# Margin comments on the Simons hard-core potential and its orbital radii

### 1. At "the model potential": what is assumed

One non-relativistic electron moves about a fixed, spherical ion core, and spin is left out. The core has net charge $Z>0$, the nuclear charge minus the number of core electrons. Hartree atomic units are used, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so lengths are in units of the Bohr radius $a_0$ and energies in units of the hartree $E_h$. The zero of energy is the electron at rest at infinite distance. The Hamiltonian is

$$H=-\tfrac12\nabla^2+v,\qquad v=-\frac{Z}{r}+\sum_{l=0}^{\infty}\frac{B_l\,P_l}{r^2},\tag{1}$$

where $P_l$ projects on angular momentum $l$. Four premises complete the model.

- **(a)** Each $B_l$ is a real constant, independent of energy.
- **(b)** Each $B_l$ satisfies $(l+\tfrac12)^2+2B_l>0$.
- **(c)** A bound state has $E<0$, a finite norm and a finite kinetic energy.
- **(d)** The model contains no core states. In each channel $l$ that is fitted, its lowest level stands for the lowest valence level of that $l$.

The spectrum follows from (a) to (c). Premise (d) enters when $B_l$ is fixed from a term value.

### 2. At "the projector": why each channel has its own radial equation

The projector acts on the angles $\Omega$ at fixed $r$:

$$(P_l\psi)(r,\Omega)=\sum_{m=-l}^{l}Y_{lm}(\Omega)\int Y_{lm}^*(\Omega')\,\psi(r,\Omega')\,d\Omega' .$$

Thus $v$ is local in $r$ and, when the $B_l$ differ, non-local in angle. Orthonormality of the spherical harmonics gives $P_kY_{lm}=\delta_{kl}Y_{lm}$. On a function

$$\psi=\frac{u(r)}{r}\,Y_{lm}(\Omega)$$

the sum in (1) therefore reduces to the single term $B_l/r^2$. The Laplacian acts on the same function as

$$\nabla^2\psi=\frac1r\left[\frac{d^2u}{dr^2}-\frac{l(l+1)}{r^2}\,u\right]Y_{lm}.$$

Inserting both into $H\psi=E\psi$ and cancelling $Y_{lm}/r$ gives

$$-\frac12\frac{d^2u}{dr^2}+V_l(r)\,u=Eu,\qquad V_l(r)=\frac{l(l+1)+2B_l}{2r^2}-\frac Zr .\tag{2}$$

The norm is $\int_0^\infty|u|^2dr$. The factor 2 before $B_l$ arises because the centrifugal term has the denominator $2r^2$, whereas the model term has $r^2$.

### 3. At "define an effective angular momentum": which root is meant

The model term and the centrifugal term have the same power of $r$, so one number can describe both. Define $l'$ by

$$l'(l'+1)=l(l+1)+2B_l .\tag{3}$$

Adding $\tfrac14$ to each side completes the squares: $(l'+\tfrac12)^2=(l+\tfrac12)^2+2B_l$. By premise (b) there are two distinct real roots. We take the larger,

$$l'=-\tfrac12+\sqrt{(l+\tfrac12)^2+2B_l}\;>-\tfrac12 ,\tag{4}$$

which reduces to $l$ at $B_l=0$. The other root is $-l'-1$. The number $l'$ is a parameter of the radial equation and need not be an integer. The angular function is still $Y_{lm}$, and each level keeps its $2l+1$ values of $m$.

The choice of root in (4) is a convention, but the choice of solution at the origin needs an argument. The point $r=0$ is a regular singular point of (2). Putting $u\sim r^s$ and balancing the terms in $r^{s-2}$ gives $s(s-1)=l'(l'+1)$, so

$$s=l'+1\qquad\text{or}\qquad s=-l' .$$

For $l'<\tfrac12$ both behaviours are square integrable at the origin, so the norm does not decide between them. The kinetic energy does. Its radial part is

$$\frac12\int_0^\infty\left|\frac{d}{dr}\frac ur\right|^2r^2\,dr ,$$

and for $u\sim r^s$ the integrand behaves as $(s-1)^2r^{2s-2}$. The integral converges at the origin for $s>\tfrac12$ and diverges for $s<\tfrac12$. By (4), $l'+1>\tfrac12$ and $-l'<\tfrac12$. Premise (c) therefore selects $u\sim r^{l'+1}$.

### 4. At "as for hydrogen": why a non-integer $l'$ is allowed

For $E<0$ introduce

$$E=-\frac{\kappa^2}{2},\qquad \rho=2\kappa r,\qquad \nu=\frac Z\kappa ,$$

with $\kappa>0$. Since $d^2/dr^2=4\kappa^2\,d^2/d\rho^2$, equation (2) becomes

$$\frac{d^2u}{d\rho^2}+\left[-\frac14+\frac\nu\rho-\frac{l'(l'+1)}{\rho^2}\right]u=0 .$$

Write $u=g\,w$ with $g=\rho^{l'+1}e^{-\rho/2}$, a factor that carries the selected behaviour at the origin and a decay at infinity. With subscripts $\rho$ denoting derivatives,

$$\frac{g_\rho}{g}=\frac{l'+1}{\rho}-\frac12,\qquad \frac{g_{\rho\rho}}{g}=\frac{l'(l'+1)}{\rho^2}-\frac{l'+1}{\rho}+\frac14 .$$

On substitution the terms in $\rho^{-2}$ and the constant terms cancel. Multiplying the remainder by $\rho/g$ leaves

$$\rho\,w_{\rho\rho}+(2l'+2-\rho)\,w_\rho+(\nu-l'-1)\,w=0 .$$

Set $w=\sum_{k\ge0}c_k\rho^k$ with $c_0\neq0$. The coefficient of $\rho^k$ vanishes if

$$c_{k+1}=\frac{k+l'+1-\nu}{(k+1)(k+2l'+2)}\,c_k .\tag{5}$$

No denominator is zero, because $2l'+2>1$.

Suppose the series does not terminate. Then $(k+1)c_{k+1}/c_k\to1$, so beyond some index this ratio exceeds $\tfrac34$. From there on the coefficients share one sign and obey $|c_k|\ge C(\tfrac34)^k/k!$ with a constant $C>0$. Hence $|w|$ is at least $Ce^{3\rho/4}$ minus a polynomial. The factor $e^{-\rho/2}$ in $g$ cannot offset this growth, and $u$ has no finite norm.

The series must therefore terminate. This requires the numerator in (5) to vanish at some $k=n_r$, that is, $\nu=n_r+l'+1$. With $E=-Z^2/2\nu^2$ the levels are

$$\boxed{E_{n_rl}=-\frac{Z^2}{2\,(n_r+l'+1)^2}},\qquad n_r=0,1,2,\dots\tag{6}$$

The integer in this argument is $n_r$, and no step required $l'$ to be one. The polynomial $w$ is proportional to the generalised Laguerre polynomial $L_{n_r}^{(2l'+1)}(\rho)$. Since its upper index exceeds $-1$, it has $n_r$ simple positive zeros, so $n_r$ counts the radial nodes.

### 5. At "fit to the term value": why one number suffices

The term value $T_l>0$ is the binding energy of the lowest valence level of channel $l$, measured from the ionisation limit. It defines the effective quantum number

$$\nu_l=\frac{Z}{\sqrt{2T_l}} .$$

Equation (6) then gives $l'=\nu_l-1-n_r$. The energy alone leaves one candidate for each $n_r$ that keeps $l'>-\tfrac12$. Premise (d) removes the ambiguity by setting $n_r=0$, which makes the valence pseudo-orbital nodeless. Using (3),

$$l'=\nu_l-1,\qquad B_l=\frac{\nu_l(\nu_l-1)-l(l+1)}{2}=\frac{(\nu_l-l-1)(\nu_l+l)}{2}.\tag{7}$$

The fit is compatible with (4) for $\nu_l>\tfrac12$, or $T_l<2Z^2$.

The factored form fixes the sign of $B_l$. The added term is repulsive for $\nu_l>l+1$, when the valence level is bound less strongly than the lowest Coulomb level of the same $l$, whose binding energy is $Z^2/2(l+1)^2$. It is attractive when the valence level is bound more strongly.

Once $B_l$ is fixed, (6) determines the whole series. Let $n_0$ be the principal quantum number assigned to the lowest valence level, and label the others by $n=n_0+n_r$. Then

$$E=-\frac{Z^2}{2(n-\delta_l)^2},\qquad \delta_l=n_0-1-l'=n_0-\nu_l .\tag{8}$$

The model thus has a quantum defect $\delta_l$ that is the same for every member of a series.

### 6. At "the turning radius": which potential, and at which energy

The orbital radius $r_l$ is defined as the classical turning point at $E=0$ in the potential $V_l$ of (2), with the centrifugal term included. The condition $V_l(r_l)=0$ reads $l'(l'+1)/2r_l^2=Z/r_l$, so

$$\boxed{r_l=\frac{l'(l'+1)}{2Z}}=\frac{l(l+1)}{2Z}+\frac{B_l}{Z}.\tag{9}$$

A positive radius requires $l'>0$. For $-\tfrac12<l'\le0$ the potential $V_l$ is negative at every $r$ and there is no such turning point. The second form of (9) splits the radius into a centrifugal part and a part due to the model term. For $l=0$ the first part is absent.

With (9) the potential can be written in terms of $Z$ and $r_l$ alone:

$$V_l(r)=\frac{Z\,(r_l-r)}{r^2},\qquad \frac{dV_l}{dr}=\frac{Z\,(r-2r_l)}{r^3}.$$

It is positive inside $r_l$ and negative outside. Its minimum lies at $2r_l$, where $V_l=-Z/4r_l$.

Inserting $l'=\nu_l-1$ expresses the radius directly through the term value:

$$r_l=\frac{\nu_l(\nu_l-1)}{2Z}=\frac{Z}{4T_l}-\frac{1}{2\sqrt{2T_l}},\qquad T_l<\frac{Z^2}{2}.\tag{10}$$

The stated range is the condition $l'>0$. The angular momentum enters (10) through $T_l$ and nowhere else. From $d\nu_l/dT_l=-\nu_l/2T_l$ and $dr_l/d\nu_l=(2\nu_l-1)/2Z$,

$$\frac{dr_l}{dT_l}=-\frac{\nu_l(2\nu_l-1)}{4ZT_l}<0 .$$

Of two channels of the same atom within this range, the more strongly bound one has the smaller radius.

### 7. At "zero energy": how $r_l$ relates to a bound level

A level with $E=-Z^2/2\nu^2$ has its own turning points, the solutions of $V_l(r)=E$. Multiplication by $r^2$ gives $|E|r^2-Zr+Zr_l=0$, with roots

$$r_\pm=\frac{\nu^2}{Z}\left[1\pm\sqrt{1-\frac{l'(l'+1)}{\nu^2}}\,\right].$$

For $l'>0$ both are real and positive, since $\nu\ge l'+1$. Their sum is $Z/|E|$ and their product is $Zr_l/|E|$. Dividing the sum by the product gives

$$\frac1{r_-}+\frac1{r_+}=\frac1{r_l}.\tag{11}$$

Every bound level therefore has $r_->r_l$. As $n_r\to\infty$ the outer root diverges and $r_-\to r_l$. The orbital radius is the limit of the inner turning points of the series, and so characterises the channel as a whole.

### 8. At "hard core": how much of the orbital lies inside

For $l'>0$ the barrier diverges as $r^{-2}$, and $\psi\sim r^{l'}$ vanishes at the origin, even in the $s$ channel. The orbital is nevertheless nonzero for $0<r<r_l$. For $n_r=0$ the polynomial $w$ is constant, and

$$u=N\,r^{\nu_l}e^{-Zr/\nu_l},\qquad N^2=\frac{(2Z/\nu_l)^{2\nu_l+1}}{\Gamma(2\nu_l+1)} .$$

The normalisation follows from Euler's integral for the gamma function. Setting $du/dr=0$ places the maximum of the radial density $u^2$ at $r_{\max}=\nu_l^2/Z$.

In the variable $\rho=2Zr/\nu_l$, the radius (10) lies at $\rho=\nu_l-1$. The probability of finding the electron inside it is

$$Q_l=\frac{1}{\Gamma(2\nu_l+1)}\int_0^{\nu_l-1}\rho^{2\nu_l}e^{-\rho}\,d\rho=\frac{\gamma(2\nu_l+1,\;\nu_l-1)}{\Gamma(2\nu_l+1)},\tag{12}$$

where $\gamma$ is the lower incomplete gamma function.

### 9. At "for example, Li 2s and 2p": the numbers

Take a model lithium atom, with a $1s^2$ core, $Z$ = 1 and $n_0=2$ in both channels. Assume the round term values $T_0$ = 5.4 eV for $2s$ and $T_1$ = 3.5 eV for $2p$. All results below belong to the model with these assumed parameters. The units are converted with $E_h$ = 27.211 eV and $a_0$ = 0.5292 Å.

| Quantity | $2s$ ($l=0$) | $2p$ ($l=1$) |
|---|---|---|
| $T_l$ in $E_h$ | 0.1984 | 0.1286 |
| $\nu_l$ | 1.587 | 1.972 |
| $l'$, from (7) | 0.587 | 0.972 |
| $B_l$ in $E_ha_0^2$, from (7) | 0.466 | −0.0421 |
| $\delta_l$, from (8) | 0.413 | 0.0284 |
| $r_l$ in $a_0$, from (9) | 0.466 | 0.958 |
| $r_l$ in Å | 0.247 | 0.507 |
| $r_-$ in $a_0$ | 0.520 | 1.12 |
| $r_+$ in $a_0$ | 4.52 | 6.66 |
| $r_{\max}$ in $a_0$ | 2.52 | 3.89 |
| $Q_l$ in per cent, from (12) | 0.216 | 0.358 |

Both channels have $l'>0$, so both radii exist, and each orbital has less than one per cent of its probability inside its radius. With no further parameter, (6) with $n_r=1$ places the model's $3s$ level at −2.03 eV and its $3p$ level at −1.54 eV.

The $s$ channel shows what premise (d) does. Assigning one node to the $2s$ level would reproduce the same term value with $l'$ = −0.413 and $B_0$ = −0.121 $E_ha_0^2$. That potential is attractive everywhere, holds a deeper level at −39.4 eV and has no zero-energy turning point. The nodeless assignment has no such deeper level and makes $B_0$ positive.

The potential $V_0(r)$ of the nodeless assignment is plotted on a logarithmic $r$ axis for $Z$ = 1 and $B_0$ = 0.466 $E_ha_0^2$, together with the $2s$ and $3s$ levels. It crosses zero at $r_0$ = 0.466 $a_0$ and reaches its minimum of −14.6 eV at $2r_0$. From $2s$ to $3s$ the outer turning point moves far out along the Coulomb tail, while the inner one stays on the steep wall and approaches $r_0$, as (11) requires.

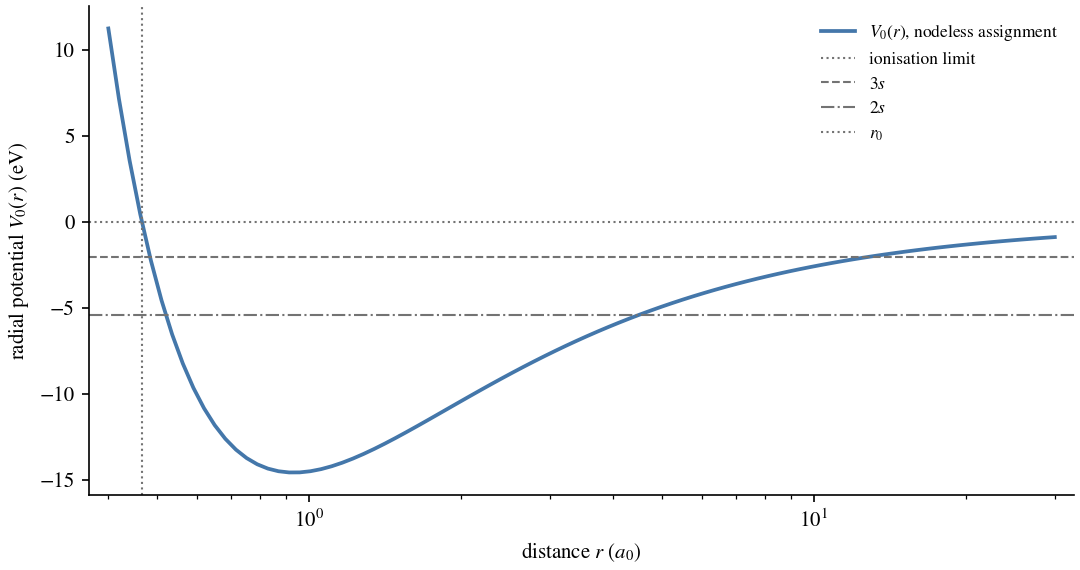

In the $p$ channel $\nu_1<2$, so $B_1$ is negative and reduces the radius from its centrifugal value of $1\,a_0$ to $r_1$ = 0.958 $a_0$. The $s$ radius, $r_0$ = 0.466 $a_0$, comes entirely from the repulsive term $B_0/r^2$. The two term values thus give $r_1/r_0$ = 2.05, with the order $r_0<r_1$ that (10) requires for $T_0>T_1$.